Dear colleague,

In the trap model below, the flicker noise of your thin-oxide PMOS follower reduces to one amplitude and one dimensionless function. I derive both and then take the parameters to their limits.

**Premises**

The gate has width $W$ and length $L$, and the oxide has thickness $t$ and permittivity $\varepsilon$, so $C_{ox}=\varepsilon/t$ and $C=WLC_{ox}$. The channel is a uniform sheet at fixed current, its mobility is independent of trapped charge, and each trapped charge $q$ is spread over the gate area. The channel charge is then fixed. By Gauss's law, a hole trapped at distance $x$ from the channel changes the field between itself and the gate by $q/(\varepsilon WL)$, and the gate voltage by $(q/C)(1-x/t)$ in magnitude. I call $1-x/t$ the lever arm.

Traps are Poisson-distributed over $0<x<b\le t$ and over all energies $E$, with uniform density $N_t$ per volume and energy. Each independently exchanges holes with the channel, and not with the gate, in equilibrium at temperature $T$. Its mean occupancy $p$ is a Fermi function. Its capture and emission rates add up to $1/\tau$, with $\tau=\tau_0e^{x/d}$ at every energy. Spectra are one-sided, referred to the gate and averaged over devices, and $\omega=2\pi f$.

The occupancy has variance $p(1-p)$ and correlation time $\tau$, so the Wiener–Khinchin theorem gives it the spectrum $4p(1-p)\tau/(1+\omega^2\tau^2)$. Since $p(1-p)=kT\,|dp/dE|$, its integral over energy is $kT$. Summing over traps,

$$S(f)=\frac{q^2}{C^2}\,WLN_tkT\int_0^b\left(1-\frac xt\right)^2\frac{4\tau}{1+\omega^2\tau^2}\,dx.\tag{1}$$

**Dimensional analysis**

The product $fS$ is a squared voltage, with scale $(q/C)^2$. Independence makes it linear in $n=WLN_tkTd$, the effective number of traps per factor $e$ in $\tau$. The remaining variables form three groups, $\omega\tau_0$, $b/d$ and $\delta=d/t$. Hence

$$S=\frac Af\,\Phi,\qquad A=n\frac{q^2}{C^2}=\frac{q^2kTN_td}{WLC_{ox}^2},\tag{2}$$

where $\Phi$ depends on these groups. Put $x_f=d\ln(1/\omega\tau_0)$ and $u=\ln\omega\tau=(x-x_f)/d$. The Lorentzian in (1) becomes $(2/\omega)\operatorname{sech}u$, so

$$\Phi=\frac1{\pi d}\int_0^b\left(1-\frac xt\right)^2\operatorname{sech}\frac{x-x_f}{d}\,dx.\tag{3}$$

Each frequency for which $0<x_f<b$ thus selects traps within a few $d$ of $x_f$. This depth reaches the channel at $f_0=1/(2\pi\tau_0)$ and the back of the layer at $f_1=1/(2\pi\tau_1)$, where $\tau_1=\tau_0e^{b/d}$.

For your 2.5 nm oxide at 300 K, I assume a relative permittivity of 4, $W$ = 500 nm, $L$ = 500 nm, $N_t$ = 10¹⁷ cm⁻³ eV⁻¹, $d$ = 0.1 nm, $\tau_0$ = 10 ns and $b$ = 1.25 nm. All numbers below belong to this model. It has $q/C$ = 45.2 µV, $n$ = 0.0646, $A$ = 1.32 × 10⁻¹⁰ V², $f_1$ = 59.3 Hz and $f_0$ = 15.9 MHz.

**Frequency**

Take $b\gg d$, write $a=1-b/t$, and define

$$G(y,z)=\int_0^\infty(y+zs)^2e^{-s}\,ds=y^2+2yz+2z^2.$$

Away from its peak, $\operatorname{sech}u=2e^{-|u|}-2e^{-3|u|}+\dots$ For $f\ll f_1$, substitute $x=b-sd$ in (3) and extend $s$ to infinity, which drops terms of relative order $e^{-b/d}/G(a,\delta)$:

$$\Phi\simeq\frac2\pi\left[\frac f{f_1}G(a,\delta)-\frac{f^3}{3f_1^3}G(a,\delta/3)\right].\tag{4}$$

The spectrum has a plateau, $S(0)=(2/\pi)(A/f_1)\,G(a,\delta)$. For $f\gg f_0$, the substitution $x=sd$ gives a $1/f^2$ tail in $S$:

$$\Phi\simeq\frac2\pi\left[\frac{f_0}fG(1,-\delta)-\frac{f_0^3}{3f^3}G(1,-\delta/3)\right].\tag{5}$$

In the window $f_1\ll f\ll f_0$, integrate over the whole line, where the zeroth, first and second moments of $\operatorname{sech}u$ are $\pi$, $0$ and $\pi^3/4$. Then subtract the two added tails:

$$\Phi\simeq\left(1-\frac{x_f}t\right)^2+\frac{\pi^2\delta^2}4-\frac2\pi\left[\frac f{f_0}G(1,\delta)+\frac{f_1}fG(a,-\delta)\right].\tag{6}$$

If also $x_f\ll t$, then $\Phi\to1$, which leaves the number-fluctuation law

$$S\simeq\frac{q^2kTN_td}{WLC_{ox}^2f}.\tag{7}$$

For $b/t\to0$ this line meets the plateau at $\pi f_1/2$ and the tail at $2f_0/\pi$. The table compares the expansions with numerical integration for your follower.

| $f$ | $\Phi$ from (3) | Expansion | $S$ (V²/Hz) |
|---|---|---|---|
| 10 Hz | 0.03121 | 0.03120, from (4) | 4.13 × 10⁻¹³ |
| 1 kHz | 0.3716 | 0.3716, from (6) | 4.92 × 10⁻¹⁴ |
| 10 kHz | 0.4999 | 0.4999, from (6) | 6.61 × 10⁻¹⁵ |
| 1 MHz | 0.7515 | 0.7515, from (6) | 9.94 × 10⁻¹⁷ |
| 100 MHz | 0.09272 | 0.09271, from (5) | 1.23 × 10⁻¹⁹ |

If you extract a trap density with (7), you obtain $\Phi N_t$: at 10 kHz, about half the model's density.

Across the window, $\Phi$ for your oxide climbs with frequency, because faster traps lie nearer the channel and have a longer lever arm. The plot shows (3) for $t$ = 2.5 nm, 5 nm and 25 nm at fixed $b$, $d$ and $\tau_0$, and only the thickest oxide stays near the value $\Phi=1$ that (7) assumes. The fourth curve is (6) without its edge terms for your oxide, which follows the integral until $\Phi$ falls away near $f_1$ = 59.3 Hz and $f_0$ = 15.9 MHz.

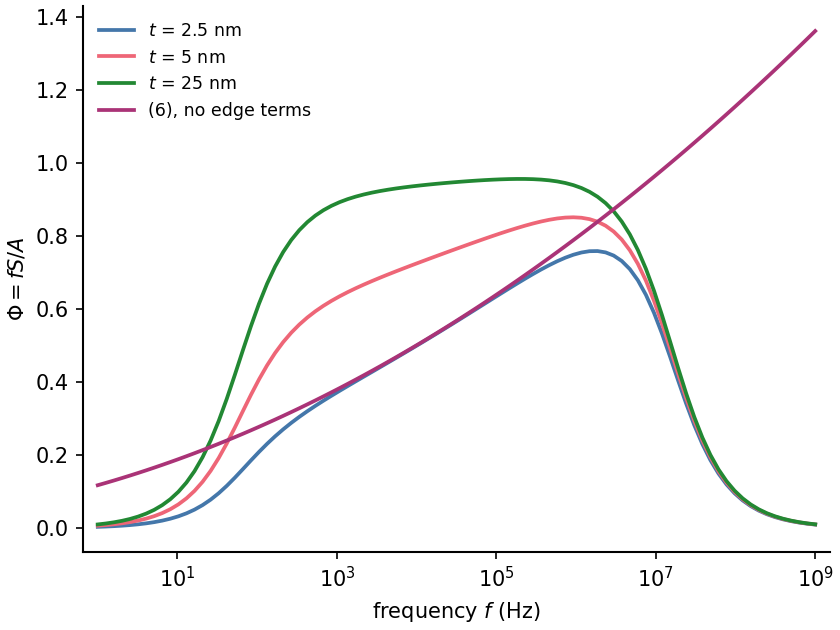

**Oxide thickness**

Without its two edge terms, (6) gives

$$S\simeq\frac{q^2kTN_td}{\varepsilon^2WLf}\left[(t-x_f)^2+\frac{\pi^2d^2}4\right].$$

A thick oxide gives $S\propto t^2$, with relative correction $-2x_f/t$. The squared lever arm falls to one half at $t=(2+\sqrt2)x_f$. At 10 kHz, $x_f$ = 0.737 nm and this crossover lies at 2.52 nm, so your oxide sits on it. Because $dx_f/d\ln f=-d$, the slope changes too:

$$-\frac{d\ln S}{d\ln f}=1-\frac{2d\,(t-x_f)}{(t-x_f)^2+\pi^2d^2/4}.$$

This is 0.89 at the same frequency, although the traps are uniform.

At fixed $b$, the thin limit is $t\to b$. The plateau is proportional to $(t-b)^2+2d(t-b)+2d^2$, so it levels off for $t-b\ll d$, with relative correction $(t-b)/d$.

**Tunnelling length**

The window spans $b/(d\ln10)$ decades, here 5.43, and closes as $d$ grows to the order of $b$. For $b\ll d$ and $b\ll t$, expanding the integrand of (3) about $x=0$ gives

$$S\simeq\frac{Ab}{d}\,\frac{4\tau_0}{1+\omega^2\tau_0^2}\left[1+\frac b{2d}\tanh\frac{x_f}d-\frac bt\right].$$

The leading term is a single Lorentzian, independent of $d$.

**Temperature**

At fixed $N_t$, $\tau_0$ and $d$, the spectrum is proportional to $T$. If you confine the traps to energies within $E_0$ of the Fermi level, the energy integral becomes $kT\tanh[(E_0/2)/(kT)]$. For $kT\ll E_0$ this is $kT(1-2e^{-E_0/kT})$. For $kT\gg E_0$ it saturates as $(E_0/2)[1-E_0^2/(12k^2T^2)]$. The leading terms cross where $kT=E_0/2$, here at $E_0$ = 51.7 meV. Below I return to the unbounded band.

**Area and trap density**

The mean spectrum scales as $N_t/(WL)$. By Campbell's theorem, its variance between devices is the density-weighted integral of the squared single-trap spectrum. Take the window, with the lever arm constant across the peak ($d\ll t-x_f$). Using $\int p^2(1-p)^2dE=kT/6$ and $\int\operatorname{sech}^2u\,du=2$, the relative standard deviation $r$ obeys

$$r^2=\frac{2/6}{\pi^2n}=\frac1{3\pi^2n}.$$

Large gates therefore approach the mean as $(WL)^{-1/2}$. The crossover $r=1$ lies at $WL=1/(3\pi^2N_tkTd)$ = 0.131 µm², and your gate has $r$ = 0.72.

For small gates, count the traps within twice $kT$ of the Fermi level. Their mean number is $M=4nb/d$, here 3.23. The fraction of devices holding at least one is $1-e^{-M}\simeq M-M^2/2$ for $M\ll1$. In that limit a fraction proportional to $WL$ carries a telegraph signal of power proportional to $(WL)^{-2}$, which reproduces the mean law.

**Sampling interval**

Let your readout subtract two instantaneous samples a time $\Delta$ apart. Each trap's occupancy difference has variance $2p(1-p)(1-e^{-\Delta/\tau})$, so the mean voltage variance is

$$\sigma^2=A\,\frac{2}{d}\int_0^b\left(1-\frac xt\right)^2\left(1-e^{-\Delta/\tau}\right)dx.\tag{8}$$

For $b/t\to0$ this gives $\sigma^2/A=2[\operatorname{Ein}(\Delta/\tau_0)-\operatorname{Ein}(\Delta/\tau_1)]$, where

$$\operatorname{Ein}z=\int_0^z\frac{1-e^{-y}}y\,dy=\ln z+\gamma_E+E_1(z),$$

with Euler's constant $\gamma_E$ and the exponential integral $E_1$. For small $z$, $\operatorname{Ein}z\simeq z-z^2/4$. With $b\gg d$, the three regimes are

$$\frac{1}{2}\,\frac{\sigma^2}{A}\simeq\begin{cases}(\Delta/\tau_0)\,[1-\Delta/(4\tau_0)],&\Delta\ll\tau_0,\\ \ln(\Delta/\tau_0)+\gamma_E-\Delta/\tau_1,&\tau_0\ll\Delta\ll\tau_1,\\ b/d-E_1(\Delta/\tau_1),&\Delta\gg\tau_1.\end{cases}$$

For an assumed $\Delta$ = 1000 ns, the logarithmic form gives $\sigma$ = 37.0 µV, while (8), with the lever arm retained, gives 33.1 µV. 